\section*{Additive densities and the Kohn--Sham peak in stretched $\mathrm{Li}_2$}

Two electrons in a stretched bond give a Kohn--Sham potential with a peak between the atoms, and also a step if the ionisation energies of the atoms differ. A simple derivation, given in Section 2, starts from a density that is the sum of two atomic densities. This guide then drops that premise, derives the first correction, and evaluates it for a model of the valence pair of stretched $\mathrm{Li}_2$. Cover the text below each \emph{Predict} line until you have written down an answer.

\subsection*{1. Premises and conventions}

Atomic units are used in the formulas: $\hbar=m_e=e^2/(4\pi\varepsilon_0)=1$. The two electrons form a spin singlet, so one node-free Kohn--Sham orbital $\psi$ is doubly occupied and $n=2\psi^2$. Motion is first restricted to the bond axis $x$, with atom $A$ on the left and atom $B$ on the right. Section 6 restores three dimensions.

The orbital equation $-\tfrac12\psi''+v_s\psi=\varepsilon\psi$, with $\psi=\sqrt{n/2}$, can be solved for the potential:
\begin{equation}
v_s-\varepsilon=\frac{(\sqrt n)''}{2\sqrt n}=\frac{n''}{4n}-\frac{(n')^2}{8n^2}.
\label{inv}
\end{equation}
A constant factor in $n$ cancels here. The shape of the density fixes $v_s-\varepsilon$.

Between the atoms the two valence orbitals are taken as exponentials that decay away from their own atoms. With the origin at the point where they are equal, and a common amplitude left out,
\begin{equation}
\phi_A=e^{-ax},\qquad \phi_B=e^{bx},\qquad a=\sqrt{2I_A},\quad b=\sqrt{2I_B},
\label{tails}
\end{equation}
where $I_A$ and $I_B$ are the ionisation energies of the separate atoms.

\subsection*{2. Where additivity enters}

Assume now that
\begin{equation}
n=n_A+n_B,\qquad n_A=\phi_A^2=e^{-2ax},\quad n_B=\phi_B^2=e^{2bx}.
\label{add}
\end{equation}
This is the assumption under study. Let $f=n_A/n$ be the share of atom $A$. Then
\begin{equation}
\frac{n''}{4n}=fa^2+(1-f)b^2,\qquad \frac{n'}{2n}=-fa+(1-f)b.
\end{equation}
The second expression is the mean of the two numbers $-a$ and $b$ with weights $f$ and $1-f$. The square of a mean equals the mean of the squares minus the variance, and the variance of two numbers is $f(1-f)$ times their squared difference. Hence
\begin{equation}
\left(\frac{n'}{2n}\right)^2=fa^2+(1-f)b^2-f(1-f)(a+b)^2 .
\end{equation}
Half of this is subtracted in \eqref{inv}, which leaves
\begin{equation}
v_s-\varepsilon=f\,\frac{a^2}{2}+(1-f)\frac{b^2}{2}+f(1-f)\frac{(a+b)^2}{2}.
\label{addres}
\end{equation}

The first two terms lead from $I_A$, where $A$ dominates, to $I_B$, where $B$ dominates. They form a step of size $|I_A-I_B|$. The last term is a peak. It is largest at $f=1/2$, where its height is $(a+b)^2/8$.

For two equal atoms $a=b$ and $I_A=I_B=I$. The step vanishes and the peak term has height $a^2/2=I$.

\emph{Predict.} Two orbitals centred on different atoms have an overlap $S$. Will it change the peak by a fraction of order $S$ or of order $S^2$?

\subsection*{3. The density that overlapping orbitals give}

Take real, normalised atomic orbitals with overlap $S=\int\phi_A\phi_B\,dx$, and $0<S<1$. Place one electron on each atom. The singlet has the symmetric spatial function
\begin{equation}
\Psi(x_1,x_2)=\frac{\phi_A(x_1)\phi_B(x_2)+\phi_B(x_1)\phi_A(x_2)}{\sqrt{2(1+S^2)}} .
\label{HL}
\end{equation}
Square it, integrate over $x_2$ and multiply by 2 for the two electrons. The squared terms give $\phi_A^2$ and $\phi_B^2$. The product term gives $2\phi_A\phi_B$ at $x_1$, multiplied by the integral of $\phi_A\phi_B$ over $x_2$, which is $S$. So
\begin{equation}
n=\frac{N}{1+S^2},\qquad N=\phi_A^2+\phi_B^2+2S\,\phi_A\phi_B .
\label{dens}
\end{equation}

Equation \eqref{add} therefore drops two things. The factor $1/(1+S^2)$ is of second order, and it cancels in \eqref{inv}. The cross term is different. At the crossing point $\phi_A\phi_B=\phi_A^2=\phi_B^2$, so the cross term is the fraction $S$ of the additive density there. The answer to the question is an effect of order $S$, provided that the derivatives in \eqref{inv} do not cancel it. The next section shows that they do not.

\subsection*{4. The potential with the cross term kept}

Direct differentiation of \eqref{dens} yields many terms. A bilinear form collects them. For pairs $u=(u_A,u_B)$ and $w=(w_A,w_B)$ define
\begin{equation}
\langle u,w\rangle=u_Aw_A+u_Bw_B+S(u_Aw_B+u_Bw_A).
\end{equation}
With $\phi=(\phi_A,\phi_B)$ one has $N=\langle\phi,\phi\rangle$, and therefore
\begin{equation}
N'=2\langle\phi,\phi'\rangle,\qquad N''=2\langle\phi',\phi'\rangle+2\langle\phi,\phi''\rangle .
\end{equation}
Insert these into \eqref{inv}:
\begin{equation}
v_s-\varepsilon=\frac{\langle\phi,\phi''\rangle}{2N}
+\frac{\langle\phi,\phi\rangle\langle\phi',\phi'\rangle-\langle\phi,\phi'\rangle^2}{2N^2}.
\label{gram}
\end{equation}

\emph{Predict.} What does the last numerator become when $\phi'$ is proportional to $\phi$?

It becomes zero. The numerator is a Gram determinant. It equals the determinant of the form, $1-S^2$, times the squared determinant of the two pairs:
\begin{equation}
\langle\phi,\phi\rangle\langle\phi',\phi'\rangle-\langle\phi,\phi'\rangle^2
=(1-S^2)\,(\phi_A\phi_B'-\phi_B\phi_A')^2 .
\label{det}
\end{equation}
For the tails \eqref{tails} the last bracket is $(a+b)\phi_A\phi_B$, while $\phi_A''=a^2\phi_A$ and $\phi_B''=b^2\phi_B$. With the new share
\begin{equation}
F=\frac{\phi_A^2+S\phi_A\phi_B}{N}
\end{equation}
the result is
\begin{equation}
v_s-\varepsilon=F\,\frac{a^2}{2}+(1-F)\frac{b^2}{2}
+(1-S^2)\,\frac{(a+b)^2}{2}\,\frac{\phi_A^2\phi_B^2}{N^2}.
\label{full}
\end{equation}

Setting $S=0$ returns \eqref{addres}. The share $F$ still tends to 1 where $\phi_A$ dominates and to 0 where $\phi_B$ dominates, so the step keeps its size $|I_A-I_B|$. The correction to the height belongs to the peak.

\subsection*{5. The first correction}

The ratio $N/(\phi_A\phi_B)=\phi_A/\phi_B+\phi_B/\phi_A+2S$ is smallest at $\phi_A=\phi_B$, where it equals $2+2S$. The peak term is therefore largest at the crossing point, and its height is
\begin{equation}
P=\frac{(a+b)^2}{8}\,\frac{1-S^2}{(1+S)^2}=\frac{(a+b)^2}{8}\,\frac{1-S}{1+S}.
\label{peak}
\end{equation}
Expansion in $S$ gives
\begin{equation}
P=\frac{(a+b)^2}{8}\left(1-2S+O(S^2)\right).
\label{first}
\end{equation}
The first correction is $-S(a+b)^2/4$. Overlap lowers the peak by the fraction $2S$, twice the fraction by which it raises the density at that point. Without expansion, the fractional reduction is
\begin{equation}
\delta=1-\frac{1-S}{1+S}=\frac{2S}{1+S}.
\label{delta}
\end{equation}

For equal atoms $N=2\cosh(2ax)+2S$, and \eqref{full} takes the form
\begin{equation}
v_s-\varepsilon=I\left[1+\frac{1-S^2}{\left(\cosh 2ax+S\right)^2}\right].
\label{profile}
\end{equation}

\emph{Predict.} Treat the coefficient $S$ in $N$ as a free number and raise it to 1. What is left of the peak?

Nothing is left. In that limit $N=(\phi_A+\phi_B)^2$, which is the density shape of a doubly occupied bonding orbital. For equal atoms this orbital is proportional to $\cosh ax$ between the atoms, and its second derivative is $a^2$ times itself. Equation \eqref{inv} then gives the constant $a^2/2$.

\subsection*{6. How large it is for the stretched $\mathrm{Li}_2$ pair}

Model the valence pair by two electrons, one on each of two equal centres. The ionisation energy of a centre is an assumed parameter, $I=5$~eV. In ordinary units the decay constant is $a=\sqrt{2m_eI}/\hbar$, here 1.15~\AA$^{-1}$. The results below are properties of this model.

\textbf{Electrons on a line.} Let each centre be a zero-range well. Its bound orbital is $\sqrt a\,e^{-a|x-X|}$ with $X$ the position of the well, so \eqref{tails} holds at every point between the wells. Let $R$ be the separation. Between the wells the product of the orbitals is the constant $a\,e^{-aR}$ and contributes $aR\,e^{-aR}$ to the overlap. Each outer side contributes $\tfrac12e^{-aR}$. The sum is
\begin{equation}
S_1=(1+aR)\,e^{-aR}.
\label{S1}
\end{equation}

\textbf{Electrons in space.} Replace the derivatives in Section 4 by gradients. Equation \eqref{det} then holds for each Cartesian component, and the components add:
\begin{equation}
v_s-\varepsilon=\frac{\langle\phi,\nabla^2\phi\rangle}{2N}
+(1-S^2)\,\frac{|\phi_A\nabla\phi_B-\phi_B\nabla\phi_A|^2}{2N^2}.
\label{space}
\end{equation}
Choose node-free $s$ orbitals $\sqrt{a^3/\pi}\,e^{-ar}$, with $r$ the distance from the centre. At the bond midpoint the two logarithmic gradients are $a$ in size and opposite in direction. The second term is again $I(1-S)/(1+S)$.

The first term contains $\nabla^2e^{-ar}=(a^2-2a/r)e^{-ar}$. At the midpoint $r=R/2$ for both centres, and the term equals $a^2/2-2a/R$ for every $S$. The overlap correction to $v_s-\varepsilon$ at this point is thus the correction to the peak term, as on the line.

\emph{Predict.} For the same $a$ and $R$, is the overlap in space larger or smaller than on the line?

Use the elliptic coordinates $\mu=(r_A+r_B)/R$ and $\nu=(r_A-r_B)/R$, with volume element $(R/2)^3(\mu^2-\nu^2)\,d\mu\,d\nu\,d\varphi$. The integrals over $\varphi$ and $\nu$ leave
\begin{equation}
S_3=\frac{(aR)^3}{4}\int_1^\infty e^{-aR\mu}\left(2\mu^2-\frac23\right)d\mu
=\left(1+aR+\frac{(aR)^2}{3}\right)e^{-aR}.
\label{S3}
\end{equation}
It exceeds $S_1$ by the positive term $\tfrac13(aR)^2e^{-aR}$.

The table lists the overlap, the reduction $\delta$ from \eqref{delta}, and the peak height $P$ from \eqref{peak}. The additive density gives $P=5$~eV in every row.

\begin{center}
\begin{tabular}{llccc}
$R$ (\AA) & model & $S$ (\%) & $\delta$ (\%) & $P$ (eV)\\ \hline
5 & line & 2.19 & 4.28 & 4.79\\
5 & space & 5.75 & 10.9 & 4.46\\
6 & line & 0.815 & 1.62 & 4.92\\
6 & space & 2.44 & 4.77 & 4.76\\
8 & line & 0.106 & 0.213 & 4.99\\
8 & space & 0.399 & 0.796 & 4.96
\end{tabular}
\end{center}

At $R=6$~\AA\ in space the first-order shift $-2SI$ is $-$0.244~eV, and the full shift $-\delta I$ is $-$0.239~eV. The first-order value is larger in size because the full one carries the extra divisor $1+S$.

Inserting the overlaps \eqref{S1} and \eqref{S3} into the peak height \eqref{peak} gives $P$ as a function of the separation $R$, plotted here for $I=5$~eV together with the first-order form $I(1-2S)$ for the space model. Both full curves approach the additive height from below as the atoms separate, and the space curve lies lower throughout. Towards short separations the first-order curve falls increasingly below the full one.

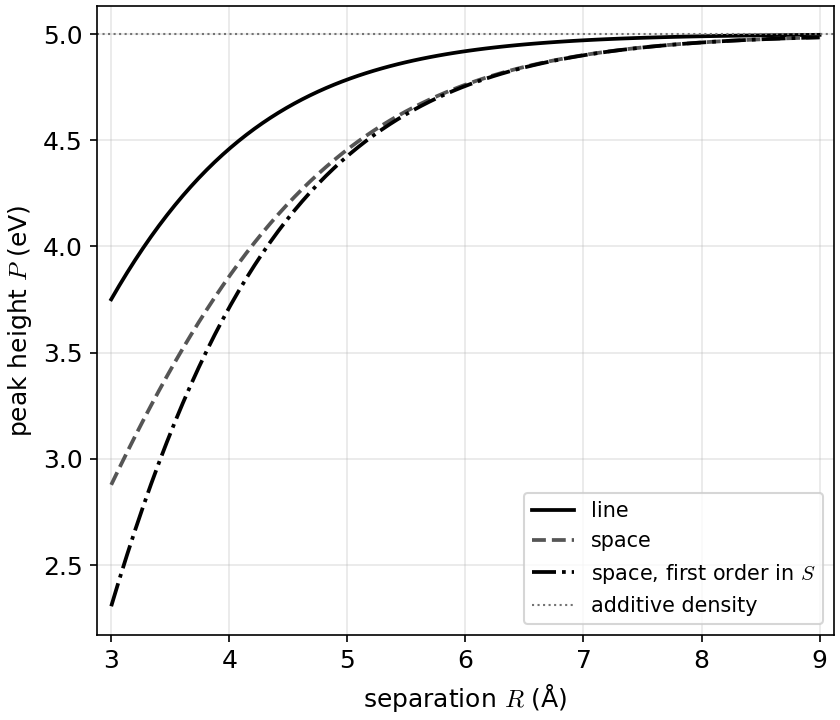

\subsection*{7. A second source of the cross term}

Equation \eqref{HL} keeps one electron on each atom. For equal atoms, let configurations with both electrons on one atom enter with relative amplitude $\lambda$, where $0\le\lambda\le1$:
\begin{equation}
\Psi\propto\phi_A\phi_B+\phi_B\phi_A+\lambda(\phi_A\phi_A+\phi_B\phi_B),
\end{equation}
with the arguments $x_1,x_2$ in this order.

\emph{Predict.} Does the form of \eqref{full} survive?

Group $\Psi$ as $\phi_A(x_1)[\phi_B+\lambda\phi_A](x_2)+\phi_B(x_1)[\phi_A+\lambda\phi_B](x_2)$. Each bracket has squared norm $1+\lambda^2+2\lambda S$, and the overlap of the brackets is $S(1+\lambda^2)+2\lambda$. The density again has the shape $\phi_A^2+\phi_B^2+2\kappa\phi_A\phi_B$, now with
\begin{equation}
\kappa=\frac{S(1+\lambda^2)+2\lambda}{1+\lambda^2+2\lambda S}.
\end{equation}
The algebra of Section 4 used no other property of the coefficient, so $\kappa$ replaces $S$ there. The peak height factorises:
\begin{equation}
P=I\,\frac{1-\kappa}{1+\kappa}=I\,\frac{1-S}{1+S}\left(\frac{1-\lambda}{1+\lambda}\right)^2
=I\left(1-2S-4\lambda+\dots\right).
\label{ionic}
\end{equation}
To first order the doubly occupied configurations lower the peak as much as the overlap does when $\lambda=S/2$. In the space model at $R=6$~\AA\ this amplitude is 1.22~\%. The table holds for $\lambda=0$.

\subsection*{8. Test yourself}

\textbf{Problem 1.} In the line model, at which separation is the peak lowered by $1/100$ of its additive height?

\emph{Answer.} Equation \eqref{delta} with $\delta=1/100$ gives $S=\delta/(2-\delta)=1/199$. Solving $(1+aR)e^{-aR}=1/199$ gives $aR=7.42$ and $R=6.48$~\AA.

\textbf{Problem 2.} Does overlap widen or narrow the peak of \eqref{profile}, measured as the full width at half of its own height?

\emph{Answer.} Half height requires $(\cosh2ax+S)^2=2(1+S)^2$. The full width is therefore
\begin{equation}
w=\frac1a\,\operatorname{arcosh}\left(\sqrt2+(\sqrt2-1)S\right),
\end{equation}
which grows with $S$. In the line model at $R=5$~\AA\ it is 0.7772~\AA, against 0.7694~\AA\ for the additive density. The cross term makes the peak lower and wider.